## Appendix: Position and width of a valence level from perturbed Rydberg energies

### Model and data

Consider a model of the $^1\Sigma_g^+$ states of H$_2$ with the nuclei clamped at one internuclear distance. Energies are measured from the ionisation threshold at that distance, and $\mathrm{Ry}$ is the Rydberg energy for infinite nuclear mass. The diabatic basis consists of the doubly excited valence state $(2p\sigma_u)^2$, of energy $E_0$, and two Rydberg series $l=s,d$ with their continua. The series are not coupled to each other and have constant quantum defects $\mu_l$:

$$E_{ln}=-\frac{\mathrm{Ry}}{n^{*2}},\qquad n^*=n-\mu_l .$$

The valence state couples to the energy-normalised states of series $l$ through a real constant $V_l$, so that $V_l^2$ is an energy. A bound state normalised to unity is the energy-normalised one multiplied by $(dE_{ln}/dn)^{1/2}$, which gives

$$V_{ln}^2=V_l^2\,\frac{2\,\mathrm{Ry}}{n^{*3}} .$$

The following data were made for this exercise and are rounded to a step of $q$ = 0.1 meV. They stand for two electronic-structure calculations. The first omits the valence state and gives the $n=4$ member $\varepsilon_l$ of each series. The second includes it and gives four consecutive adiabatic levels $E_k$.

| Calculation | Level | Energy (meV) |
|---|---|---|
| without valence state | $\varepsilon_s$ | -801.5 |
| without valence state | $\varepsilon_d$ | -885.4 |
| with valence state | $E_1$ | -653.1 |
| with valence state | $E_2$ | -530.2 |
| with valence state | $E_3$ | -488.2 |
| with valence state | $E_4$ | -374.1 |

The problem is to infer the position of the valence level and its two couplings, with their errors. The level $E_4$ is held back as a check.

### Summing over a series

Let each continuum extend to a cutoff $E_c$. Eliminating the Rydberg and continuum amplitudes from the eigenvalue problem leaves

$$E-E_0=W_s(E)+W_d(E),\qquad W_l(E)=\sum_{n\ge n_0}\frac{V_{ln}^2}{E-E_{ln}}+\int_0^{E_c}\frac{V_l^2\,dE'}{E-E'} , \tag{1}$$

where $n_0$ labels the lowest member of the series. Below threshold write $E=-\mathrm{Ry}/\nu^2$ with $\nu>0$. Each term then splits into partial fractions:

$$\frac{V_{ln}^2}{E-E_{ln}}=V_l^2\left[\frac{2}{n^*}+\frac{1}{\nu-n^*}-\frac{1}{\nu+n^*}\right].$$

With $a=n_0-\mu_l>0$, the series for the digamma function $\psi$ gives

$$\sum_{n\ge n_0}\frac{V_{ln}^2}{E-E_{ln}}=V_l^2\left[\psi(a-\nu)+\psi(a+\nu)-2\psi(a)\right]. \tag{2}$$

The reflection formula reads $\psi(a-\nu)=\psi(\nu+1-a)+\pi\cot\pi(\nu+\mu_l)$. Adding the continuum integral yields

$$W_l=\pi V_l^2\cot\pi(\nu+\mu_l)+F_l,$$

$$F_l=V_l^2\left[\psi(\nu+1-a)+\psi(\nu+a)-2\psi(a)-\ln\!\left(1+\frac{E_c\nu^2}{\mathrm{Ry}}\right)\right].$$

The shift $F_l$ has no poles for $\nu>a-1$. Its logarithms cancel as $\nu\to\infty$, leaving the threshold value $-V_l^2[2\psi(a)+\ln(E_c/\mathrm{Ry})]$. As a further premise of the model, the shifted position $E_r=E_0+F_s+F_d$ is taken as constant over the energies considered. With $\Gamma_l=2\pi V_l^2$, the levels obey

$$E-E_r=\frac{\Gamma_s}{2}\cot\pi(\nu+\mu_s)+\frac{\Gamma_d}{2}\cot\pi(\nu+\mu_d). \tag{3}$$

Since $E_0$ and $E_c$ enter through $E_r$, the data cannot determine them separately. The right side falls from $+\infty$ to $-\infty$ between adjacent poles while the left side rises, so each such interval contains one level.

### Quantum defect and width

For a single series with defect $\mu$ and $\Gamma=2\pi V^2$, put $\nu=n-\mu-\delta$. Equation (3) becomes $\cot\pi\delta=-2(E-E_r)/\Gamma$, and the added quantum defect is

$$\delta(E)=\frac12+\frac1\pi\arctan\frac{2(E-E_r)}{\Gamma}. \tag{4}$$

This function rises by one unit in all, and half of the rise falls within the interval of length $\Gamma$ centred on $E_r$.

For $0<E<E_c$, evaluate Eq. (1) at $E+i0$. The integral becomes $V_l^2\ln[E/(E_c-E)]-i\pi V_l^2$, and Eq. (2) holds with imaginary $\nu$. The real part of $W_l$ tends to the same threshold value as $F_l$, and the shift is again taken as constant. The valence element of the resolvent is then $1/(E-E_r+i\Gamma/2)$, with $\Gamma=\Gamma_s+\Gamma_d$. Its spectral density is

$$\rho(E)=\frac{\Gamma/2\pi}{(E-E_r)^2+\Gamma^2/4},$$

which equals $d\delta/dE$ from Eq. (4) with the total $\Gamma$. The couplings that displace the bound levels thus fix the autoionisation width of a valence level above threshold.

### Inversion

The first calculation gives $n_l^*=(-\mathrm{Ry}/\varepsilon_l)^{1/2}$ and $\mu_l=4-n_l^*$, hence $\mu_s$ = -0.12011 and $\mu_d$ = 0.07996. Each adiabatic level then supplies $\nu_k=(-\mathrm{Ry}/E_k)^{1/2}$ and the numbers $c_{lk}=\cot\pi(\nu_k+\mu_l)$. Equation (3) is linear in the remaining unknowns $\mathbf p=(E_r,\Gamma_s,\Gamma_d)^T$:

$$\mathbf a_k\,\mathbf p=E_k,\qquad \mathbf a_k=\left(1,\ \tfrac12c_{sk},\ \tfrac12c_{dk}\right). \tag{5}$$

| $k$ | $\nu_k$ | $c_{sk}$ | $c_{dk}$ |
|---|---|---|---|
| 1 | 4.5643 | 0.1773 | -0.4869 |
| 2 | 5.0657 | -5.7946 | 2.0304 |
| 3 | 5.2791 | 1.8325 | 0.4741 |

The matrix $A$ with rows $\mathbf a_1,\mathbf a_2,\mathbf a_3$ has determinant −2.48, so the solution is unique: $E_r$ = -600.01 meV, $\Gamma_s$ = 59.97 meV and $\Gamma_d$ = 239.91 meV.

### Propagation of errors

An error in $E_k$ changes both sides of Eq. (5), because the cotangents depend on it. To first order in the errors,

$$\Delta\nu_k=\frac{\nu_k^3}{2\,\mathrm{Ry}}\Delta E_k,\qquad \Delta\mu_l=-\frac{n_l^{*3}}{2\,\mathrm{Ry}}\Delta\varepsilon_l,\qquad \Delta c_{lk}=-\pi(1+c_{lk}^2)(\Delta\nu_k+\Delta\mu_l).$$

Inserting these into the variation of Eq. (5) gives

$$\mathbf a_k\,\Delta\mathbf p=\frac{\Delta E_k}{Z_k}-\sum_l w_{lk}\left(\frac{n_l^*}{\nu_k}\right)^3\Delta\varepsilon_l , \tag{6}$$

$$w_{lk}=\frac{\pi\Gamma_l\,\nu_k^3}{4\,\mathrm{Ry}}\,(1+c_{lk}^2),\qquad Z_k=\frac{1}{1+w_{sk}+w_{dk}} .$$

Equation (6) shows that $Z_k=\partial E_k/\partial E_r$ at fixed couplings and defects. By the Hellmann–Feynman theorem, $Z_k$ is therefore the weight of the valence state in level $k$. The error of a level enters the inversion magnified by the reciprocal of that weight. Since $1+c_{lk}^2\ge1$, the magnification is at least $1+\pi\Gamma\nu_k^3/(4\,\mathrm{Ry})$, a bound that grows with the cube of $\nu_k$ towards threshold. Here $Z_1$ = 0.337, $Z_2$ = 0.0388 and $Z_3$ = 0.175.

Collect the five data in $\mathbf y=(E_1,E_2,E_3,\varepsilon_s,\varepsilon_d)^T$ and write the right sides of Eq. (6) as $K\,\Delta\mathbf y$, with a $3\times5$ matrix $K$. Then $\Delta\mathbf p=J\,\Delta\mathbf y$, where $J=A^{-1}K$ has the following dimensionless entries.

| | $E_1$ | $E_2$ | $E_3$ | $\varepsilon_s$ | $\varepsilon_d$ |
|---|---|---|---|---|---|
| $E_r$ | 1.94 | 2.54 | 1.42 | -1.25 | -1.35 |
| $\Gamma_s$ | -0.93 | -5.00 | 2.90 | 1.17 | 0.63 |
| $\Gamma_d$ | -4.57 | 8.62 | 6.89 | -3.69 | -1.07 |

Level 2 has the smallest valence weight of the three, and its error has the coefficient of largest magnitude in both partial widths.

The plot below shows four roots of Eq. (3) as $E_r$ is varied, with the quantum defects held fixed and with $\Gamma_s$ = 59.97 meV and $\Gamma_d$ = 239.91 meV; the data are marked at the inferred $E_r$ = -600.01 meV. The slope of each curve is the valence weight $Z_k$, to be compared with the unit slope of the line $E=E_r$ that a pure valence level would follow. Level 2, confined between the closely spaced $5d$ and $5s$ poles, hardly moves, so a small error in its energy corresponds to a large displacement of $E_r$.

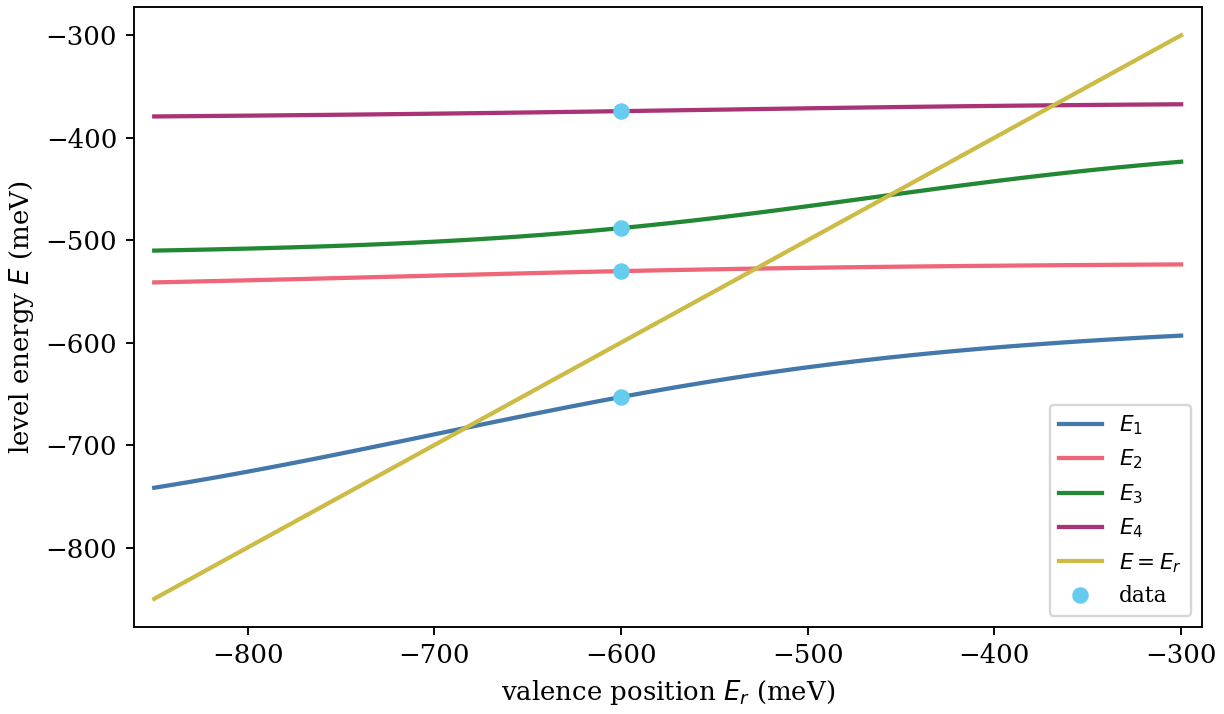

Treat the rounding errors as independent and uniform between $-q/2$ and $q/2$. Their standard deviation is $\sigma=q/\sqrt{12}$ = 0.029 meV, which gives standard errors of 0.00007 in $\mu_s$ and 0.00006 in $\mu_d$. The covariance matrix of $\mathbf p$ and the first-order worst-case bounds are

$$C=\sigma^2JJ^T,\qquad b_i=\frac q2\sum_j\lvert J_{ij}\rvert .$$

| Parameter | Value (meV) | $\sqrt{C_{ii}}$ (meV) | $b_i$ (meV) |
|---|---|---|---|
| $E_r$ | -600.01 | 0.11 | 0.42 |
| $\Gamma_s$ | 59.97 | 0.17 | 0.53 |
| $\Gamma_d$ | 239.91 | 0.36 | 1.24 |

With the indices $s,d$ denoting the two partial widths, the variance of their sum is $C_{ss}+2C_{sd}+C_{dd}$, so $\Gamma$ = 299.87 ± 0.35 meV. The fraction $f=\Gamma_d/\Gamma$ has variance $(\Gamma_d^2C_{ss}-2\Gamma_s\Gamma_dC_{sd}+\Gamma_s^2C_{dd})/\Gamma^4$, so $f$ = 0.8000 ± 0.0006.

### Check and prediction

With the inferred parameters, the root of Eq. (3) between the $6d$ and $6s$ poles lies at -374.066 meV. Solving Eq. (6) for the error of this prediction gives

$$\Delta E_4=Z_4\left[\mathbf a_4J\,\Delta\mathbf y+\sum_l w_{l4}\left(\frac{n_l^*}{\nu_4}\right)^3\Delta\varepsilon_l\right]\equiv\sum_j g_j\,\Delta y_j .$$

Including the rounding of $E_4$ itself, datum and prediction may differ by up to $\tfrac q2(1+\sum_j\lvert g_j\rvert)$ = 0.104 meV. They differ by 0.034 meV, within this bound.

The data were generated from Eq. (3) and the unperturbed series with the assumed values $\mu_s$ = −0.12, $\mu_d$ = 0.08, $E_r$ = −600 meV, $\Gamma_s$ = 60 meV and $\Gamma_d$ = 240 meV. The inferred position and both partial widths lie within their bounds $b_i$ of these values.

Suppose finally that at another internuclear distance the model's valence level lies in the continuum, with unchanged couplings. The pole of the resolvent at $E_r-i\Gamma/2$ then gives a clamped-nuclei autoionisation lifetime $\hbar/\Gamma$ = 2.195 ± 0.003 fs. The golden-rule rates are $\Gamma_l/\hbar$, so the fraction $f$ of the electrons leaves in the $d$ continuum.